\section*{Truncation error of one-sided and central force differences}

\subsection*{Statement}

One atom of an H$_2$ bond is displaced by $u$ along the bond axis while the other is held fixed; $u>0$ stretches the bond. The potential energy $V(u)$ is analytic at $u=0$, and $\Phi_n=V^{(n)}(0)$ for $n\ge 2$. The computed force on the displaced atom is
\begin{equation}
F(u)=F_0-\Phi_2u-\frac{\Phi_3u^2}{2}-\frac{\Phi_4u^3}{6}-\frac{\Phi_5u^4}{24}-\frac{\Phi_6u^5}{120}-\dots ,
\label{force}
\end{equation}
where $F_0=F(0)$ is the residual force. The one-sided and central estimates of $\Phi_2$ are
\begin{align}
K_1(u)&=-\frac{F(u)-F(0)}{u}=\Phi_2+\frac{\Phi_3u}{2}+\frac{\Phi_4u^2}{6}+\dots, \label{one}\\
K_c(u)&=-\frac{F(u)-F(-u)}{2u}=\Phi_2+\frac{\Phi_4u^2}{6}+\frac{\Phi_6u^4}{120}+\dots \label{central}
\end{align}
Without subtraction of $F(0)$, the one-sided estimate becomes $K_1-F_0/u$; $K_c$ is unchanged. Richardson combination of two central estimates gives
\begin{equation}
K_R(u)=\frac{4K_c(u)-K_c(2u)}{3}=\Phi_2-\frac{\Phi_6u^4}{30}+O(u^6).
\label{rich}
\end{equation}

\subsection*{Dimensional analysis}

The bond is modelled by $V=D(1-e^{-au})^2$, with a constant offset $F_0$ added to its force. Each computed force may also carry an error of magnitude at most $\varepsilon$. Energy $D$ and length $1/a$ set the force scale $aD$ and the stiffness scale $a^2D$. Relative errors therefore depend on
\begin{equation}
s=au,\qquad \varphi=\frac{F_0}{aD},\qquad \eta=\frac{\varepsilon}{aD}.
\end{equation}
The derivatives are $\Phi_n=(-1)^n(2^n-2)Da^n$, so $\Phi_2=2Da^2$, $\Phi_3=-6Da^3$, $\Phi_4=14Da^4$ and $\Phi_6=62Da^6$. With $k=K/\Phi_2$,
\begin{equation}
k_1(s)=\frac{e^{-s}-e^{-2s}}{s},\qquad
k_c(s)=\frac{\sinh 2s-\sinh s}{s}.
\label{closed}
\end{equation}

\subsection*{Regimes and crossovers}

\textbf{Step length.} For $s>0$ the limits are
\begin{center}
\begin{tabular}{lll}
Estimate & $s\to0$ & $s\to\infty$\\ \hline
$k_1(s)$, stretch & $1-\frac32s+\frac76s^2$ & $s^{-1}e^{-s}(1-e^{-s})$\\
$k_1(-s)$, compression & $1+\frac32s+\frac76s^2$ & $s^{-1}e^{2s}(1-e^{-s})$\\
$k_c(s)$ & $1+\frac76s^2$ & $(2s)^{-1}e^{2s}(1-e^{-s})$\\
$k_R(s)$ & $1-\frac{31}{30}s^4$ & $-(12s)^{-1}e^{4s}(1-9e^{-2s})$
\end{tabular}
\end{center}
The central error is smaller than the stretched one-sided error as $s\to0$ and larger as $s\to\infty$; the magnitudes are equal at $s=0.704$. The Richardson error is smaller than the central one below $s=0.944$ and larger above it.

\textbf{Residual force.} The unsubtracted one-sided estimate has relative error
\begin{equation}
-\frac{\varphi}{2s}-\frac{3s}{2}+O(s^2).
\label{offset}
\end{equation}
For small $s$, the two displayed terms have equal magnitude at $s=\sqrt{|\varphi|/3}$, that is, at $u_F=\sqrt{2|F_0/\Phi_3|}$. Below this step the offset is the larger term, and truncation corrects it by the factor $1+3s^2/\varphi$. Above it truncation is the larger term, and the offset corrects it by $1+\varphi/(3s^2)$.

\textbf{Force error.} Adding the worst-case force error to the leading truncation error gives these optimal steps and bounds for small $\eta$:
\begin{align}
u_1&=2\sqrt{\frac{\varepsilon}{|\Phi_3|}}, & B_1&=\frac{4\varepsilon}{u_1}\propto\varepsilon^{1/2},\nonumber\\
u_c&=\left(\frac{3\varepsilon}{\Phi_4}\right)^{1/3}, & B_c&=\frac{3\varepsilon}{2u_c}\propto\varepsilon^{2/3},\label{opt}\\
u_R&=\left(\frac{45\varepsilon}{4\Phi_6}\right)^{1/5}, & B_R&=\frac{15\varepsilon}{8u_R}\propto\varepsilon^{4/5}.\nonumber
\end{align}
The next term changes the central optimum to $u_c[1-\Phi_6u_c^2/(30\Phi_4)]$. For large $\eta$ it becomes
\begin{equation}
s=s_\infty+\frac14\left(1-\frac1{s_\infty}\right)e^{-s_\infty},\qquad
s_\infty=\frac{1+W(\eta/e)}{2},
\label{large}
\end{equation}
where $W$ is the principal Lambert function. There $k_c$ itself diverges with $\eta$, so the optimal step no longer recovers $\Phi_2$. To leading order in small $\varepsilon$, the Richardson and central bounds cross at $u_c$, and the Richardson bound is the lower one just above it.

\subsection*{Numbers for the H$_2$ model}

The assumed parameters are $D=4.7$ eV and $a=1.9$ \AA$^{-1}$, which give $\Phi_2=33.9$ eV/\AA$^2$. Equation \eqref{closed} gives the following relative errors for stretching steps; the last column is in parts per million.
\begin{center}
\begin{tabular}{cccc}
$u$ (\AA) & $k_1-1$ (\%) & $k_c-1$ (\%) & $k_R-1$ (ppm)\\ \hline
$0.01$ & $-2.81$ & $0.0421$ & $-0.135$\\
$0.03$ & $-8.18$ & $0.379$ & $-10.9$\\
$0.1$ & $-24.7$ & $4.25$ & $-1370$
\end{tabular}
\end{center}
With atomic mass $1.008$ amu and reduced mass half of that, the harmonic wavenumber is $4279$ cm$^{-1}$. The one-sided estimate at $u=0.01$ \AA{} shifts it by $-60.5$ cm$^{-1}$.

An assumed offset $F_0=10$ meV/\AA, left unsubtracted, adds $-2.95$\,\% at the same step; $u_F=0.0102$ \AA. For an assumed force error $\varepsilon=0.1$ meV/\AA, equation \eqref{opt} gives:
\begin{center}
\begin{tabular}{lcc}
Estimate & Optimal $u$ (\AA) & Bound$/\Phi_2$ (\%)\\ \hline
One-sided & $0.00144$ & $0.820$\\
Central & $0.00705$ & $0.0627$\\
Richardson & $0.0383$ & $0.0144$
\end{tabular}
\end{center}

The plot below shows the worst-case relative error of the three estimates against the stretching step, with the full Morse truncation error and fixed $D=4.7$ eV, $a=1.9$ \AA$^{-1}$ and $\varepsilon=0.1$ meV/\AA. Each curve falls while the force error dominates and rises once truncation takes over; the Richardson curve has the lowest minimum and drops below the central one near $u_c$. At the longest steps the order is reversed, and the one-sided error is the smallest.

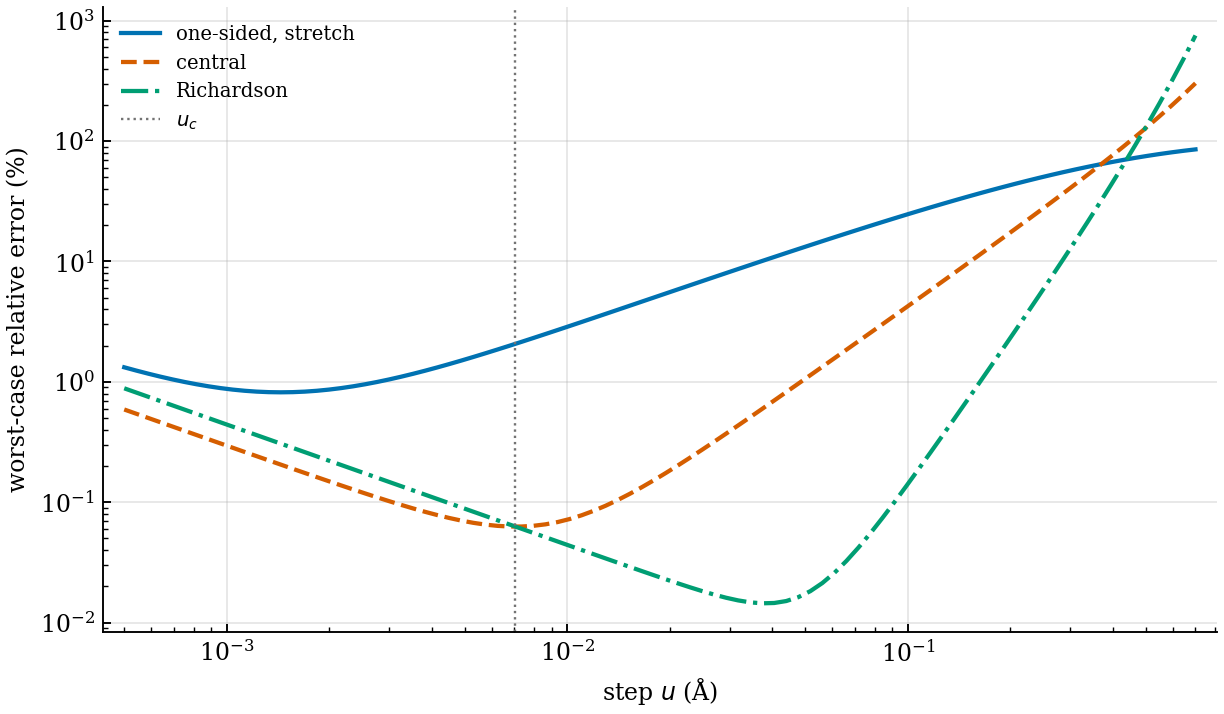

\subsection*{Proofs}

\textbf{Expansions.} Subtracting $F(0)$ from \eqref{force} and dividing by $-u$ gives \eqref{one}. In $F(u)-F(-u)$ the even powers cancel, including $F_0$, which gives \eqref{central}. In \eqref{rich} the $u^2$ terms carry the weight $(4-2^2)/3=0$ and the $u^4$ terms $(4-2^4)/3=-4$; the latter multiplies $\Phi_6/120$.

\textbf{Morse limits.} Since $V'(u)=2aD(e^{-s}-e^{-2s})$, division by $\Phi_2u$ gives $k_1$, and $k_c(s)=[k_1(s)+k_1(-s)]/2$. Taylor expansion gives the small-$s$ column. Keeping the two largest exponentials gives the large-$s$ column.

\textbf{Crossovers.} For a stretch, equal one-sided and central magnitudes require $1-k_1=k_c-1$, whose root is quoted above. For the Richardson crossover, write
\begin{equation}
k_c=\sum_{j\ge0}c_js^{2j},\qquad c_j=\frac{2^{2j+1}-1}{(2j+1)!}>0 .
\end{equation}
Then $k_R-1=\sum_{j\ge2}c_j(4-4^j)s^{2j}/3<0$, and equality of $1-k_R$ with $k_c-1$ requires
\begin{equation}
\sum_{j\ge1}(4^j-7)c_js^{2j}=0 .
\end{equation}
After division by $s^2$, the constant term is negative and all other terms increase with $s$, so there is one positive root.

\textbf{Force error.} The worst-case contributions to $K_1$, $K_c$ and $K_R$ are $2\varepsilon/u$, $\varepsilon/u$ and $(4\varepsilon/u+\varepsilon/2u)/3=3\varepsilon/(2u)$. Adding $|\Phi_3|u/2$, $\Phi_4u^2/6$ and $\Phi_6u^4/30$ respectively, and setting the derivatives to zero, gives \eqref{opt}. The Richardson and central bounds cross where $\varepsilon/(2u)=\Phi_4u^2/6$, which is $u=u_c$.

With the full $k_c$, the relative central bound is $\eta/(2s)+k_c-1$, and its minimum satisfies $\eta=2s^2k_c'(s)$. For small $s$ this reads $\varepsilon=\Phi_4u^3/3+\Phi_6u^5/30$, which yields the stated correction. For large $s$ it reads $\eta=(2s-1)e^{2s}-(s-1)e^s$. The first term alone gives $s_\infty$; linearising about it, with slope $4se^{2s}$, gives \eqref{large}.

\textbf{Physical residual force.} If $F_0$ arises because the reference point lies at $\delta$ from the minimum, then $F_0=-\Phi_2\delta$ to first order, and the curvature at the reference point differs from that at the minimum by $\Phi_3\delta=3aF_0$. For the assumed $F_0$ this is $0.168$\,\% of $\Phi_2$. Neither subtraction of $F(0)$ nor central differencing removes it, because both estimate the curvature at the reference point.